\section*{Sidewall taper transferred from a receding mask facet}

\subsection*{Statement}

A mask edge has a plane facet at angle $a$ from the horizontal, with $0<a<90^\circ$. Mask and film are etched purely vertically. The vertical rate is $r_m$ everywhere on the mask and $r_f$ everywhere on the exposed film, whatever the local slope. If the ratio $S=r_f/r_m$ stays constant, the facet keeps its slope while it recedes, and the film acquires a plane sidewall at angle $b$ from the horizontal, where
\begin{equation}
\tan b = S\tan a .
\label{eq:result}
\end{equation}
The statement holds while some mask thickness remains and the etched depth does not exceed the film thickness.

Both rates are measured along the vertical, as height lost per unit time. Since the tangent increases between $0$ and $90^\circ$, the sidewall is steeper than the facet for $S>1$, parallel to it for $S=1$ and flatter for $S<1$.

\subsection*{Smallest model: three columns}

Let $x$ be the horizontal distance from the initial foot of the mask, counted positive under the mask. Three narrow columns stand at $x_j=jw$ with $j=0,1,2$. Two columns fix one slope; the third tests whether the next slope is the same, that is, whether the wall is straight. Because etching is vertical, each column evolves independently of its neighbours.

The initial mask height on column $j$ is
\begin{equation}
m_j = jw\tan a .
\label{eq:height}
\end{equation}
For constant rates this height is removed at the time
\begin{equation}
t_j=\frac{m_j}{r_m}=\frac{jw\tan a}{r_m}.
\label{eq:clear}
\end{equation}
The film below is then etched for the remaining time. At a total time $T\ge t_2$ all three columns are open, and their depths below the original film surface are
\begin{equation}
d_j=r_f\,(T-t_j)=r_fT-S\,jw\tan a .
\label{eq:depth}
\end{equation}
The two slopes between neighbouring columns follow by subtraction:
\begin{equation}
\frac{d_0-d_1}{w}=\frac{d_1-d_2}{w}=S\tan a .
\label{eq:chords}
\end{equation}
The three points lie on one straight line, whose angle from the horizontal satisfies Eq.~(\ref{eq:result}). The column spacing $w$ and the time $T$ have cancelled.

\subsection*{Numbers}

Consider a model metal film under a photoresist mask in a Cl$_2$/BCl$_3$ plasma. The assumed vertical rates are $r_f=$ 10 nm/s for the film and $r_m=$ 4 nm/s for the resist, so that $S=$ 2.50. The facet angle is $a=$ 60$^\circ$, the column spacing is $w=$ 50 nm and the etch time is $T=$ 60 s. The mask is initially 600 nm thick away from its facet, and the film is 800 nm thick. Equations~(\ref{eq:height}) to (\ref{eq:depth}) give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $x_j$ (nm) & $m_j$ (nm) & $t_j$ (s) & $d_j$ (nm)\\
\hline
0 & 0 & 0 & 0 & 600.0\\
1 & 50.0 & 86.6 & 21.7 & 383.5\\
2 & 100.0 & 173.2 & 43.3 & 167.0\\
\hline
\end{tabular}
\end{center}

Each slope in Eq.~(\ref{eq:chords}) equals 4.33, which corresponds to $b=$ 77.0$^\circ$. The mask has lost 240 nm of height, less than its initial thickness, and the deepest column has not reached the bottom of the film. The conditions of the statement are therefore met. These values belong to the model with its assumed rates.

\subsection*{Proof for a continuous edge}

The general statement allows both rates to vary in time, provided that $r_m(t)>0$ and $r_f(t)=S\,r_m(t)$ with constant $S$. Define the mask height removed up to time $t$ as
\begin{equation}
E(t)=\int_0^t r_m(t')\,dt' .
\label{eq:eroded}
\end{equation}
Where mask remains on the facet, its height above the film is
\begin{equation}
m(x,t)=x\tan a-E(t).
\label{eq:facet}
\end{equation}
Its slope is $\tan a$ at every time, so the facet moves without tilting. Its foot, where $m=0$, lies at
\begin{equation}
x_e(t)=\frac{E(t)}{\tan a}.
\label{eq:edge}
\end{equation}

A point $x$ with $0\le x\le x_e(T)$ is uncovered at a time $t_c(x)$ defined by $E(t_c)=x\tan a$. This time is unique because $E$ increases with time. The depth at the end of the etch is
\begin{equation}
d(x)=\int_{t_c(x)}^{T}S\,r_m(t)\,dt
=S\,[E(T)-x\tan a].
\label{eq:general}
\end{equation}
Depth decreases towards the mask, and the slope of the wall is
\begin{equation}
\tan b=-\frac{dd}{dx}=S\tan a ,
\end{equation}
which proves Eq.~(\ref{eq:result}).

The open film at $x<0$ has the depth $S\,E(T)$, equal to $d(0)$. The floor therefore meets the sidewall at $x=0$, directly below the initial mask foot. The top of the sidewall has moved to $x_e(T)$. A line with two such edges keeps its initial mask-foot width at floor level and loses $2x_e(T)$ of width at the original film surface.

The plot below shows the exposed surface of mask and film before etching and after $T=$ 60 s, for $a=$ 60$^\circ$ and the constant rates $r_f=$ 10 nm/s and $r_m=$ 4 nm/s. Above the original film surface the receded facet is parallel to the initial one; below it the steeper film sidewall descends to the floor at $x=0$. The depths of the three columns lie on this wall.

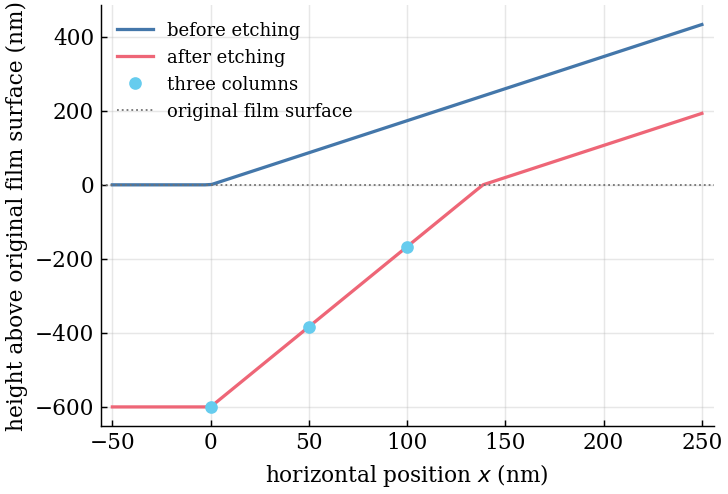

\subsection*{Comparison of the model with the general statement}

For constant rates $E(T)=r_mT$, and Eq.~(\ref{eq:general}) at $x=jw$ becomes Eq.~(\ref{eq:depth}). The three columns thus reproduce the continuous wall at their positions without a discretization error. The continuous result adds the position of the top edge, which in the numerical case is $x_e=$ 138.6 nm.

This edge lies between column 2 and a further column 3 at $x=3w$, which is still covered and has zero depth. A slope taken between these two columns is
\begin{equation}
\frac{d_2-0}{w}=S\tan a\;\frac{x_e-2w}{w}.
\label{eq:cross}
\end{equation}
Since $2w<x_e<3w$, the last factor is less than one. The apparent angle is 73.3$^\circ$ instead of 77.0$^\circ$. The slope must therefore be taken between uncovered columns; a pair that straddles the mask foot mixes the sidewall with the unetched surface.

\subsection*{Conversion from a normal facet rate}

Suppose the mask rate is stated as the speed $R_n$ of the facet along its own normal. Two parallel planes at angle $a$ with vertical separation $r_m\,dt$ have the perpendicular separation $r_m\cos a\,dt$. Hence $R_n=r_m\cos a$, and Eq.~(\ref{eq:result}) becomes
\begin{equation}
\tan b=\frac{r_f\cos a}{R_n}\tan a=\frac{r_f}{R_n}\sin a .
\label{eq:normal}
\end{equation}
In the numerical case $R_n=$ 2 nm/s, and Eq.~(\ref{eq:normal}) returns the same $b=$ 77.0$^\circ$. Inserting $r_f/R_n$ for $S$ in Eq.~(\ref{eq:result}) would give 83.4$^\circ$, an overestimate caused by mixing a vertical film rate with a normal mask rate.